# Apparent barrier and ideality factor of a Gaussian-inhomogeneous Schottky contact

> A contact conducts in parallel through barriers $\phi$, measured in volts, whose share of the area follows a Gaussian with mean $\phi_m$ and standard deviation $s$. At temperature $T$ its apparent barrier is
> $$\phi_{app}=\phi_m-\frac{q s^2}{2kT}.$$
> If forward bias $V$ shifts the mean by $r_2V$ and the variance by $r_3V$, its ideality factor $n$ obeys
> $$\frac1n=1-r_2+\frac{q r_3}{2kT}.$$

Here $q>0$ is the elementary charge, $V$ is the voltage across the junction, and $\beta=q/(kT)$. The comments below take the statement phrase by phrase. Comments 7 to 11 then build the smallest set of patches that obeys both formulas exactly at a chosen temperature.

## Comment 1, at "conducts in parallel"

Each patch is taken to follow thermionic emission,
$$J(\phi)=A^*T^2e^{-\beta\phi}\left(e^{\beta V}-1\right).$$
The premises are a common Richardson constant $A^*$, a common junction voltage, and patches that leave each other's barriers unchanged. The currents add in proportion to area, so the total current density is
$$J=A^*T^2\langle e^{-\beta\phi}\rangle\left(e^{\beta V}-1\right),$$
where the brackets denote the area average. The apparent barrier is the single barrier that gives the same current:
$$\phi_{app}=-\frac1\beta\ln\langle e^{-\beta\phi}\rangle .$$
The quantity averaged is the exponential, not the barrier. Since the exponential is convex, Jensen's inequality gives $\phi_{app}\le\phi_m$ for any distribution.

## Comment 2, at "Gaussian"

The integrand of the average is a Gaussian times an exponential. Completing the square in its exponent gives
$$-\beta\phi-\frac{(\phi-\phi_m)^2}{2s^2}=-\frac{(\phi-\phi_m+\beta s^2)^2}{2s^2}-\beta\phi_m+\frac{\beta^2s^2}{2}.$$
The first term on the right integrates to the same norm as the original Gaussian. What remains is $\langle e^{-\beta\phi}\rangle=e^{-\beta\phi_m+\beta^2s^2/2}$, and the logarithm gives the stated barrier. The lowering is
$$\Delta=\frac{\beta s^2}{2}.$$

For numbers, take a model contact of titanium on n-type 4H-SiC, measured at 300 K, with an assumed mean barrier of 1.25 V and an assumed deviation of 0.08 V. Then $\Delta$ is 0.1238 V and $\phi_{app}$ is 1.1262 V. These are results of the model, not measured properties of the contact.

The completed square also shows where the current flows. The area distribution is centred at $\phi_m$, but the current distribution is centred at $\phi_m-\beta s^2=\phi_m-2\Delta$, here 1.0024 V. The apparent barrier lies midway between the two centres.

The integral runs over all real $\phi$, including negative barriers. The share of the current assigned to them is
$$\frac12\,\mathrm{erfc}\!\left(\frac{\phi_m-\beta s^2}{\sqrt2\,s}\right),$$
which is 2.5 × 10⁻³⁶ in this model.

## Comment 3, at "temperature $T$"

The model contact was annealed at 700 K before the measurement. The premise is that the anneal sets the distribution of barriers, which then stays fixed while the current is measured. The temperature in $\beta$ comes from the emission law, so it is the junction temperature during the measurement. Inserting the anneal temperature instead would give a lowering of 0.0530 V in place of 0.1238 V.

## Comment 4, at "its ideality factor"

The definition used here removes the reverse emission term first:
$$\frac1n=\frac1\beta\frac{d}{dV}\ln\frac{J}{1-e^{-\beta V}} .$$
Because $e^{\beta V}-1=e^{\beta V}(1-e^{-\beta V})$, the logarithm equals $\ln(A^*T^2)+\beta V-\beta\phi_{app}(V)$. Therefore
$$\frac1n=1-\frac{d\phi_{app}}{dV}.$$
With $\phi_m(V)=\phi_m+r_2V$ and $s^2(V)=s^2+r_3V$, the Gaussian barrier becomes
$$\phi_{app}(V)=\phi_m-\frac{\beta s^2}{2}+\left(r_2-\frac{\beta r_3}{2}\right)V .$$
It is linear in $V$. Hence $n$ does not depend on bias, and extrapolating the logarithm to $V=0$ returns the zero-bias $\phi_{app}$.

The slope of $\ln J$ itself, divided by $\beta$, is larger than $1/n$ by $1/(e^{\beta V}-1)$. At 0.1 V this excess is 0.0213.

With an assumed $r_2$ of 0.01 and an assumed $r_3$ of −1.5 mV, the model has $1/n$ equal to 0.96099 and $n$ equal to 1.0406.

## Comment 5, at "the variance by $r_3V$"

The coefficient $r_2$ is a pure number, but $r_3$ is a voltage, because a variance in V² is divided by a bias in V. It is the slope of $s^2$, not of $s$. At zero bias the deviation itself changes at the rate
$$\frac{ds}{dV}=\frac{r_3}{2s}.$$

A mean that rises with forward bias ($r_2>0$) increases $n$. So does a distribution that narrows with forward bias ($r_3<0$), since narrowing removes part of the lowering $\Delta$ and so raises $\phi_{app}$. For $r_3<0$ the variance must stay positive, which requires $V<s^2/|r_3|$. That bound is 4.27 V here. The emission law of comment 1 must also hold at the bias used, for the patches that carry the current.

## Comment 6, at "apparent barrier", read from a Richardson plot

Let $J_0=A^*T^2e^{-\beta\phi_{app}}$ be the saturation current density at zero bias, with $A^*$, $\phi_m$ and $s$ independent of temperature. The tangent of a plot of $\ln(J_0/T^2)$ against $\beta$ gives
$$-\frac{d}{d\beta}\ln\frac{J_0}{T^2}=\frac{d}{d\beta}\left(\beta\phi_m-\frac{\beta^2s^2}{2}\right)=\phi_m-\beta s^2 .$$
This is the centre of the current distribution, not $\phi_{app}$. The tangent therefore shows twice the lowering: 1.0024 V, against an apparent barrier of 1.1262 V. A plot of $\phi_{app}$ against $1/T$ separates the two parameters, with intercept $\phi_m$ and slope $-qs^2/(2k)$.

## Comment 7, a contact of three patches

Fix one temperature $T_0$, here 300 K, and let $\beta_0$ and $\Delta=\beta_0s^2/2$ be its values. Look for a few uniform patches with the same mean $\phi_m$ and the same variance $s^2$ that give exactly the Gaussian $\phi_{app}$ and $n$. Three patches suffice. Place one at the apparent barrier and the other two at equal distances $B$ below and above it:
$$\phi_-=\phi_m-\Delta-B,\qquad \phi_0=\phi_m-\Delta,\qquad \phi_+=\phi_m-\Delta+B .$$
Put $y=\beta_0B/2$ and choose the area fractions
$$p_-=C e^{-y},\qquad p_+=C e^{y},\qquad p_0=1-2C\cosh y,\qquad C=\frac{\Delta}{2B\sinh y}.$$
The one remaining unknown, $y$, is the positive root of
$$y\coth y=1+\frac{\beta_0\Delta}{2}.$$

The left side rises from 1 without bound, since its derivative is $(\sinh y\cosh y-y)/\sinh^2y>0$. There is thus exactly one root for each $s>0$. The root condition also turns the middle area into
$$p_0=\frac{\sinh y\cosh y-y}{y\sinh^2y}>0,$$
so all three areas are positive.

The moments follow in two lines. The mean is
$$\phi_m-\Delta+B(p_+-p_-)=\phi_m-\Delta+2CB\sinh y=\phi_m .$$
The variance is the mean square distance from $\phi_0$ minus $\Delta^2$:
$$2CB^2\cosh y-\Delta^2=\Delta B\coth y-\Delta^2=\Delta\left(\frac{2}{\beta_0}+\Delta\right)-\Delta^2=\frac{2\Delta}{\beta_0}=s^2 .$$

For the model contact, $y$ is 3.386 and $B$ is 0.1751 V.

| Patch | Barrier (V) | Area (%) | Current (%) |
|---|---:|---:|---:|
| low | 0.9511 | 0.0810 | 70.8 |
| middle | 1.1262 | 29.1 | 29.1 |
| high | 1.3013 | 70.8 | 0.0810 |

All three barriers lie between zero and the compiled 4H-SiC gap of 3.26 eV divided by $q$ (Deguchi 2016). At each patch the Fermi level thus lies inside the gap.

## Comment 8, why the three patches give the barrier exactly

Since $\beta_0B=2y$, the emission factors of the outer patches, relative to the middle one, are $e^{2y}$ and $e^{-2y}$. Hence
$$\langle e^{-\beta_0\phi}\rangle=e^{-\beta_0\phi_0}\left(Ce^{-y}e^{2y}+p_0+Ce^{y}e^{-2y}\right)=e^{-\beta_0\phi_0}\left(p_++p_0+p_-\right)=e^{-\beta_0\phi_0}.$$
Therefore $\phi_{app}=\phi_0=\phi_m-\Delta$, the Gaussian result with no remainder.

The middle step also gives the last column of the table. The low patch carries a fraction $p_+$ of the current, the high patch a fraction $p_-$, and the middle patch a fraction equal to its own area. Going from area to current mirrors the distribution about the apparent barrier. The Gaussian does the same: its centre moves from $\phi_m$ to $\phi_m-2\Delta$ while its width is unchanged.

## Comment 9, why they also give the ideality factor exactly

Keep the areas fixed and let bias shift and stretch the pattern as a whole:
$$\phi_i(V)=\phi_m+r_2V-e_i\sqrt{s^2+r_3V},\qquad e_i=\frac{\phi_m-\phi_i(0)}{s}.$$
The mean and variance then shift exactly as in the general statement. Differentiating $\phi_{app}=-\beta^{-1}\ln\sum_ip_ie^{-\beta\phi_i}$ gives
$$\frac{d\phi_{app}}{dV}=\sum_i f_i\frac{d\phi_i}{dV},$$
where $f_i$ is the current fraction of patch $i$. At $V=0$ each patch moves at the rate $r_2-e_ir_3/(2s)$. By the mirror rule the current-weighted mean barrier is $\phi_m-2\Delta$, so the current-weighted mean of $e_i$ is $2\Delta/s=\beta_0s$. Thus
$$\frac1n=1-r_2+\beta_0s\,\frac{r_3}{2s}=1-r_2+\frac{\beta_0r_3}{2}.$$
The differentiated three-patch sum gives 0.96099 at zero bias, and the general formula gives 0.96099. At 0.5 V the three patches give 0.96114, while the Gaussian value is unchanged. For the three patches the equality of $n$ is thus a statement about the zero-bias slope.

## Comment 10, why two patches are too few

Let $t=\beta s$, let $u=\beta_0s$, and compare $m$ patches with the Gaussian through
$$g(t)=\sum_{i=1}^{m}p_ie^{e_it}-e^{t^2/2}.$$
Unit total area, the mean and the variance make $g$, $g'$ and $g''$ vanish at $t=0$. The correct barrier at $T_0$ requires $g(u)=0$. With the bias law of comment 9 and $r_3\ne0$, the correct ideality factor requires $g'(u)=0$ as well. Counted with multiplicity, that makes five zeros.

The operator $d/dt-e_i$ equals $e^{e_it}\,(d/dt)\,e^{-e_it}$. By Rolle's theorem it lowers the number of real zeros by at most one. For $m=2$, applying it once for each patch removes both exponentials and leaves
$$-\left[(t-e_1)(t-e_2)+1\right]e^{t^2/2},$$
which has at most two real zeros. So $g$ has at most four, and five cannot be met. One patch has no variance at all. Three is therefore the smallest number.

Two equal areas at $\phi_m\pm s$ show the failure in numbers. They give $\phi_{app}=\phi_m-\beta^{-1}\ln\cosh(\beta s)$, which is 1.1879 V at 300 K, against 1.1262 V for the Gaussian.

## Comment 11, the three patches at other temperatures

Keep the barriers and areas of comment 7 and change the measurement temperature. With $\Delta$, $B$, $C$ and $y$ held at their $T_0$ values, the sum over patches is
$$\phi_{app}^{(3)}(T)=\phi_m-\Delta-\frac1\beta\ln\left[p_0+2C\cosh(\beta B-y)\right].$$
At $T_0$ the argument of the cosh is $y$, the bracket is 1, and the exact value returns.

| $T$ (K) | Gaussian (V) | Three patches (V) | Difference (mV) |
|---:|---:|---:|---:|
| 200 | 1.0643 | 1.0736 | 9.2 |
| 250 | 1.1015 | 1.1023 | 0.84 |
| 300 | 1.1262 | 1.1262 | 0 |
| 400 | 1.1572 | 1.1556 | −1.5 |

The agreement at $T_0$ is closer than a simple crossing. In terms of $t$, the logarithm of the patch sum minus that of the Gaussian is
$$F(t)=\frac{t(u-t)}2+\ln\left[p_0+2C\cosh\!\left(\frac Bs\left(t-\frac u2\right)\right)\right],$$
which is unchanged when $t$ is replaced by $u-t$. The triple zero at $t=0$ is therefore repeated at $t=u$. The two apparent barriers share their value, slope and curvature in temperature at $T_0$, and so also the Richardson tangent of comment 6.

The zero count of comment 10, applied to three patches, leaves a cubic polynomial and allows at most six zeros. The two triple zeros use all of them, so at every other finite temperature the three-patch barrier differs from the Gaussian one.

No finite set of patches can follow the Gaussian formula down to $T=0$. Its apparent barrier cannot fall below its lowest barrier, whereas $\phi_m-qs^2/(2kT)$ decreases without bound. For the three patches, the Gaussian value drops below $\phi_-$ at temperatures under $T_0\Delta/(\Delta+B)$, which is 124 K.

The fall of the Gaussian value below $\phi_-$ is plotted here against the measurement temperature, with $\phi_m$ fixed at 1.25 V, $s$ at 0.08 V, and the three barriers and areas held at their values for $T_0$ = 300 K. The two curves run close together around $T_0$ and separate on cooling, where the Gaussian curve crosses the line at $\phi_-$ and the three-patch curve stays above it.

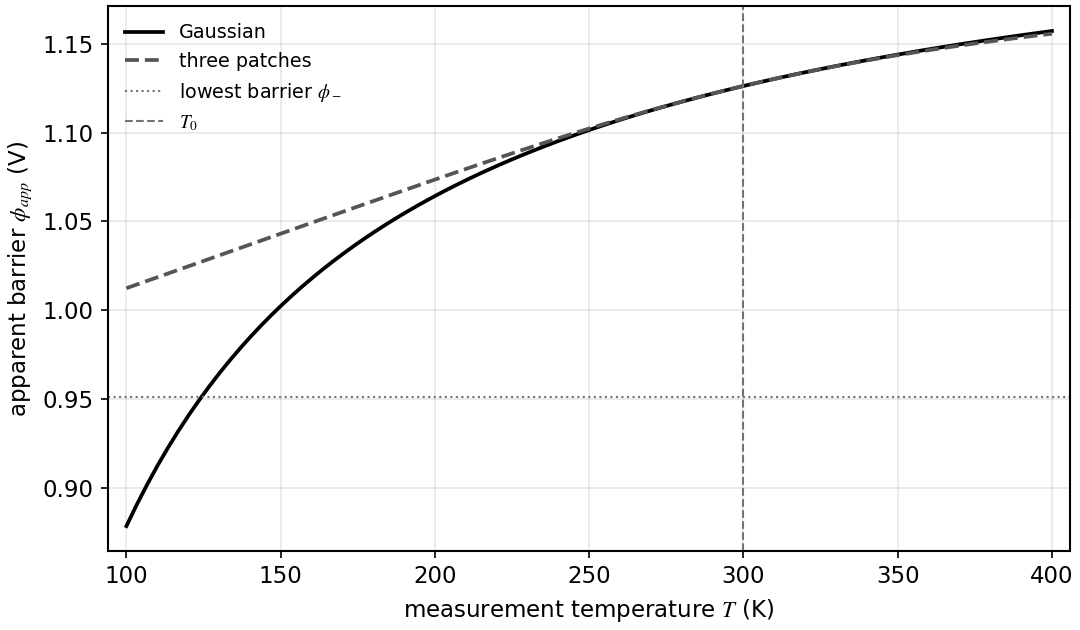

